# Does the phosphorus dose freeze once the adlayer has desorbed?

## Question

I expose silicon to $\mathrm{PH_3}$, shut off the gas and anneal at 850 °C without a cap. At the start of the anneal all the phosphorus sits in an adlayer of areal density $N_0$. From there it can desorb or diffuse into the crystal.

My model:

- The adlayer $N(t)$ desorbs at the rate $k_dN$, and nothing is re-adsorbed from the gas.
- The silicon is a half-space $z>0$, free of phosphorus at $t=0$, with a constant diffusivity $D$.
- The surface stays in local equilibrium with the adlayer, $C(0,t)=N(t)/l$, where $l$ is a constant length.

All parameter values are assumed:

| Parameter | Assumed value |
|---|---|
| $N_0$ | 10¹⁴ cm⁻² |
| $l$ | 5 nm |
| $D$ | 10⁻¹⁵ cm²/s |
| $k_d$ | 7.5 × 10⁻⁴ s⁻¹ |

What dose $Q(t)=\int_0^\infty C\,dz$ does the silicon hold after 3600 s, and after 14400 s? I expect it to level off once the adlayer is gone. Is that right?

## Answer

No. In your model the dose rises, turns round and finally decays as $1/\sqrt t$. The surface that let the phosphorus in also lets it out, and what comes out can desorb. The expected plateau results from forbidding that return, so I first work through the calculation that produces it.

Conventions: the flux $J=-D\,\partial C/\partial z|_{z=0}$ is positive into the silicon, so $dQ/dt=J$. The two transport parameters combine into

$$b=\frac{\sqrt D}{l},$$

with $b^2=$ 0.00400 s⁻¹ for the assumed values. The initial surface concentration is $N_0/l=$ 2.00 × 10²⁰ cm⁻³.

### The attempt (wrong: it lets nothing back out)

A half-space held at a constant surface concentration $C_0$ has the profile $C_0\operatorname{erfc}\!\big(z/(2\sqrt{Dt})\big)$. Its inward flux is $C_0\sqrt{D/(\pi t)}$. The attempt says that phosphorus which has entered stays in, and inserts the current surface concentration $N(t)/l$:

$$J_A(t)=\frac{b\,N_A(t)}{\sqrt{\pi t}}. \tag{A1}$$

The subscript $A$ marks quantities of the attempt. The adlayer then loses phosphorus by two one-way routes:

$$\frac{dN_A}{dt}=-k_dN_A-\frac{bN_A}{\sqrt{\pi t}},$$

$$N_A=N_0\exp\!\left(-k_dt-2b\sqrt{t/\pi}\right). \tag{A2}$$

Integrating the flux with $\sqrt t$ as the variable and completing the square gives

$$Q_A(t)=\frac{N_0b}{\sqrt{k_d}}\,e^{g^2}\left[\operatorname{erfc}(g)-\operatorname{erfc}\!\left(g+\sqrt{k_dt}\right)\right],\qquad g=\frac{b}{\sqrt{\pi k_d}}. \tag{A3}$$

As $t\to\infty$ the second error function vanishes and a permanent dose remains:

$$Q_A(\infty)=\frac{N_0b}{\sqrt{k_d}}\,e^{g^2}\operatorname{erfc}(g). \tag{A4}$$

For the assumed values this plateau is 0.825 $N_0$, or 8.25 × 10¹³ cm⁻². **This is the wrong answer.**

### The symptom

The attempt conserves phosphorus, because whatever (A1) adds to the solid is removed from the adlayer. An atom count therefore does not expose it. What does expose it is the diffusion equation, solved with the attempt's own surface history.

That equation is linear, so a varying surface concentration can be built from steps. A step $\Delta N$ in the adlayer at time $\tau$ changes the later dose by $2b\,\Delta N\sqrt{(t-\tau)/\pi}$. Adding the initial step $N_0$ and all later changes gives

$$Q(t)=2bN_0\sqrt{\frac t\pi}+2b\int_0^t N'(\tau)\sqrt{\frac{t-\tau}{\pi}}\,d\tau .$$

Integration by parts cancels the first term and leaves

$$Q(t)=b\int_0^t\frac{N(\tau)}{\sqrt{\pi(t-\tau)}}\,d\tau. \tag{1}$$

Now put $N_A$ into (1). By (A2), $N_A(\tau)\le N_0e^{-k_d\tau}$. Splitting the integral at $\tau=t/2$ bounds the dose by

$$N_0b\left[\frac{1}{k_d}\sqrt{\frac{2}{\pi t}}+\sqrt{\frac{2t}{\pi}}\;e^{-k_dt/2}\right].$$

Both terms tend to zero as $t\to\infty$. The surface history (A2) therefore leaves no permanent dose, whereas (A4) claims one. The two statements cannot both belong to the same diffusion problem.

The conflict is plain at 14400 s. Equation (A3) puts 0.825 $N_0$ into the silicon, while (1) with the same $N_A$ gives 0.0707 $N_0$. The second number is a consistency check and not yet the answer, because $N_A$ itself came from the wrong flux.

Two other checks miss the slip:

- **Early times.** The first term of $Q_A$ is $2bN_0\sqrt{t/\pi}$, which is also the first term of the correct dose derived below.
- **A perfect cap.** If a cap sets $k_d=0$, (A2) gives $Q_A=N_0-N_A\to N_0$. The correct dose has this limit too.

### The faulty line

The faulty line is (A1). Its square-root law belongs to a surface concentration that has been constant since $t=0$. For a changing adlayer, adding up the fluxes of the steps gives

$$J(t)=b\left[\frac{N_0}{\sqrt{\pi t}}+\int_0^t\frac{N'(\tau)}{\sqrt{\pi(t-\tau)}}\,d\tau\right]. \tag{2}$$

Since $N(t)=N_0+\int_0^tN'(\tau)\,d\tau$, line (A1) is the same expression with $t-\tau$ replaced by $t$ under the integral. For a given falling $N(t)$, the flux it misses is

$$\frac{bN(t)}{\sqrt{\pi t}}-J(t)=b\int_0^t\left[-N'(\tau)\right]\left[\frac{1}{\sqrt{\pi(t-\tau)}}-\frac{1}{\sqrt{\pi t}}\right]d\tau>0 .$$

Both brackets are positive for $0<\tau<t$. Each drop of the surface concentration draws phosphorus back towards the surface, and (A1) underestimates that response. The right-hand side of (A1) cannot become negative, whereas (2) can.

### The mended derivation

**Balance at the surface.** The adlayer loses atoms by desorption and exchanges atoms with the silicon:

$$\frac{dN}{dt}=-k_dN-J,\qquad \frac{dQ}{dt}=J. \tag{3}$$

A negative $J$ now refills the adlayer, from which the returned atoms can desorb.

**Transform of the solid.** Let a hat denote the Laplace transform in time, with variable $s$. In an initially empty half-space the bounded solution is

$$\hat C(z,s)=\frac{\hat N(s)}{l}\,e^{-z\sqrt{s/D}} .$$

Its surface gradient gives $\hat J=b\sqrt s\,\hat N$. This relation replaces (A1) and carries the whole surface history.

**Transform of the balance.** With $N(0)=N_0$ and $Q(0)=0$, (3) becomes

$$s\hat N-N_0=-k_d\hat N-b\sqrt s\,\hat N,\qquad s\hat Q=\hat J,$$

and therefore

$$\hat N=\frac{N_0}{s+b\sqrt s+k_d},\qquad \hat Q=\frac{N_0b}{\sqrt s\,(s+b\sqrt s+k_d)}. \tag{4}$$

**Factoring.** Choose $p$ and $q$ such that

$$p+q=b,\qquad pq=k_d .$$

The denominator is then $(\sqrt s+p)(\sqrt s+q)$, and for $p\ne q$

$$\frac{1}{(\sqrt s+p)(\sqrt s+q)}=\frac{1}{p-q}\left[\frac{1}{\sqrt s+q}-\frac{1}{\sqrt s+p}\right].$$

**Inversion.** Define

$$E(u)=e^{u^2t}\operatorname{erfc}(u\sqrt t).$$

It equals 1 at $t=0$ and obeys $dE/dt=u^2E-u/\sqrt{\pi t}$. Transforming this equation gives

$$\hat E=\frac{1-u/\sqrt s}{s-u^2}=\frac{1}{\sqrt s\,(\sqrt s+u)} .$$

These are the two pieces needed for $\hat Q$, so

$$\boxed{\,Q(t)=N_0b\,\frac{E(q)-E(p)}{p-q}\,} \tag{5}$$

For the adlayer, $1/(\sqrt s+u)$ is the transform of $1/\sqrt{\pi t}-uE(u)$. The inverse square roots cancel in the difference:

$$N(t)=N_0\,\frac{pE(p)-qE(q)}{p-q}. \tag{6}$$

If $b^2>4k_d>0$, both roots are real and positive. If $b^2<4k_d$, they are complex conjugates with positive real part, and (5) and (6) remain real. At $b^2=4k_d$ the limit $p\to q$ applies. The assumed values give the real roots $p=$ 0.750 $b$ and $q=$ 0.250 $b$.

### What the mended result says

**Early times.** Expanding (5) in $\sqrt t$ gives

$$Q=N_0\left[2b\sqrt{\frac t\pi}-b^2t+\dots\right],\qquad Q_A=N_0\left[2b\sqrt{\frac t\pi}-\frac{2}{\pi}b^2t+\dots\right].$$

The leading terms agree, as stated above. The attempt's excess begins as $(1-2/\pi)N_0b^2t$.

**With a perfect cap.** For $k_d=0$ the roots are $p=b$ and $q=0$, so $Q=N_0[1-E(b)]$. This tends to $N_0$.

**Turning point.** Differentiating (5) gives the flux

$$J(t)=N_0b\left[\frac{1}{\sqrt{\pi t}}-\frac{p^2E(p)-q^2E(q)}{p-q}\right]. \tag{7}$$

For the assumed values it is positive at 600 s, zero at 882 s and negative at 3600 s. At the zero the silicon holds 0.589 $N_0$. By 14400 s the dose has fallen to 0.338 $N_0$, so a net 0.251 $N_0$ has gone back through the surface.

**Late times.** For $\operatorname{Re}u>0$,

$$E(u)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2u\sqrt t\,v}\,dv .$$

When $t$ is large, small $v$ dominates. Expanding $e^{-v^2}$ gives

$$E(u)=\frac{1}{\sqrt{\pi t}}\left[\frac1u-\frac{1}{2u^3t}+\dots\right].$$

The first term in (5) contains $(1/q-1/p)/(p-q)=1/(pq)=1/k_d$. Hence, for $k_d>0$,

$$Q(t)\to\frac{N_0b}{k_d\sqrt{\pi t}}. \tag{8}$$

In (6) the first terms cancel and the second ones give

$$N(t)\to\frac{N_0b}{2\sqrt\pi\,k_d^2\,t^{3/2}} .$$

The same expansion in (7) gives $J\to-N_0b/(2\sqrt\pi\,k_dt^{3/2})$, so $-J/(k_dN)\to1$. The late desorption is supplied by phosphorus coming back out of the silicon, which is the route the attempt had closed.

### Size of the error in your anneal

The doses are given as fractions of $N_0$.

| Anneal time (s) | Attempt, (A3) | Mended, (5) | Attempt / mended |
|---:|---:|---:|---:|
| 600 | 0.758 | 0.583 | 1.30 |
| 3600 | 0.824 | 0.509 | 1.62 |
| 14400 | 0.825 | 0.338 | 2.44 |

After 3600 s the model silicon holds 5.09 × 10¹³ cm⁻². The attempt gives 8.24 × 10¹³ cm⁻², which is 62.1 % too much.

After 14400 s the correct dose is 3.38 × 10¹³ cm⁻² and the attempt gives 8.25 × 10¹³ cm⁻². The error has grown to 144 %.

At that time the adlayer holds 0.0131 $N_0$, and 0.649 $N_0$ has desorbed. The limiting law (8) would give a dose of 0.396 $N_0$, so use (5) for the actual number.

Does the dose level off once the adlayer is gone? The plot follows both doses and the mended adlayer, as fractions of $N_0$, against the anneal time on a logarithmic axis, with $l=$ 5 nm, $D=$ 10⁻¹⁵ cm²/s and $k_d=$ 7.5 × 10⁻⁴ s⁻¹ held fixed. Only the attempt reaches a plateau: the mended dose turns round at 882 s and is still falling when the adlayer is almost empty.

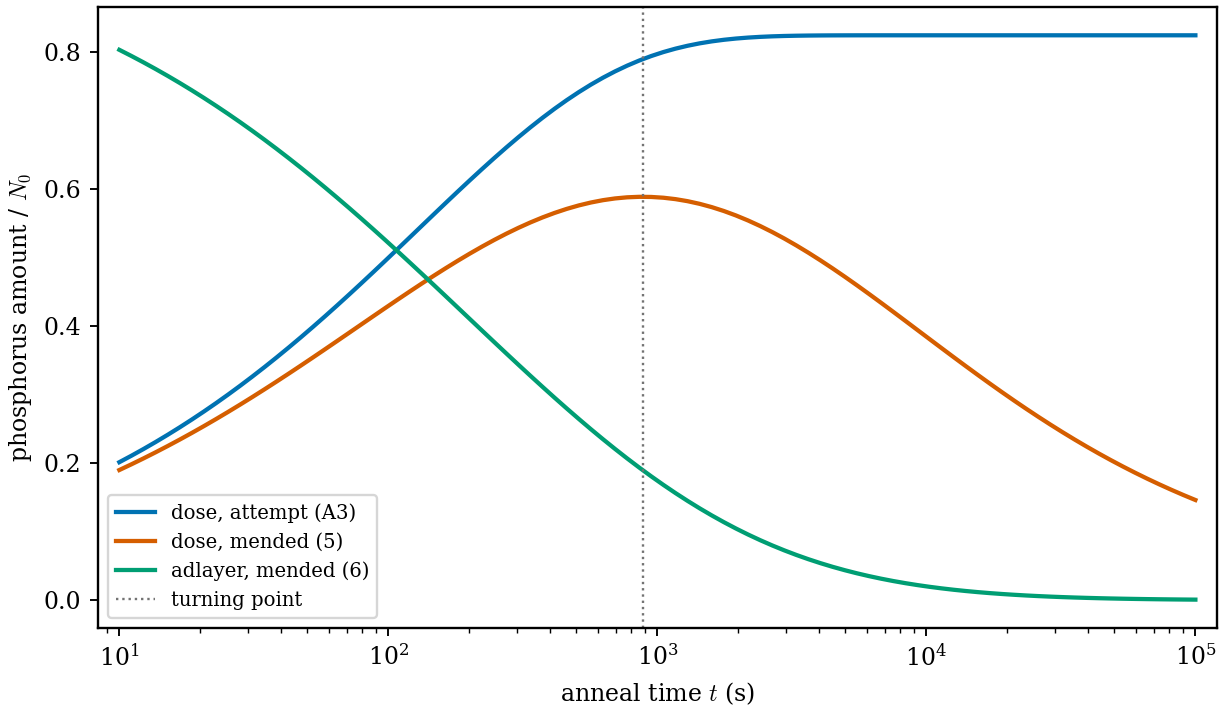

Dividing (A4) by (8) shows how the discrepancy continues:

$$\frac{Q_A}{Q}\to\sqrt{\pi k_dt}\;e^{g^2}\operatorname{erfc}(g).$$

The ratio grows as $\sqrt t$, because the attempt keeps a fixed dose while the correct one drains away. These figures belong to the model with its assumed parameters. The formulas require constant $D$, $l$ and $k_d$, local equilibrium at the surface, an initially empty half-space and no re-adsorption from the gas.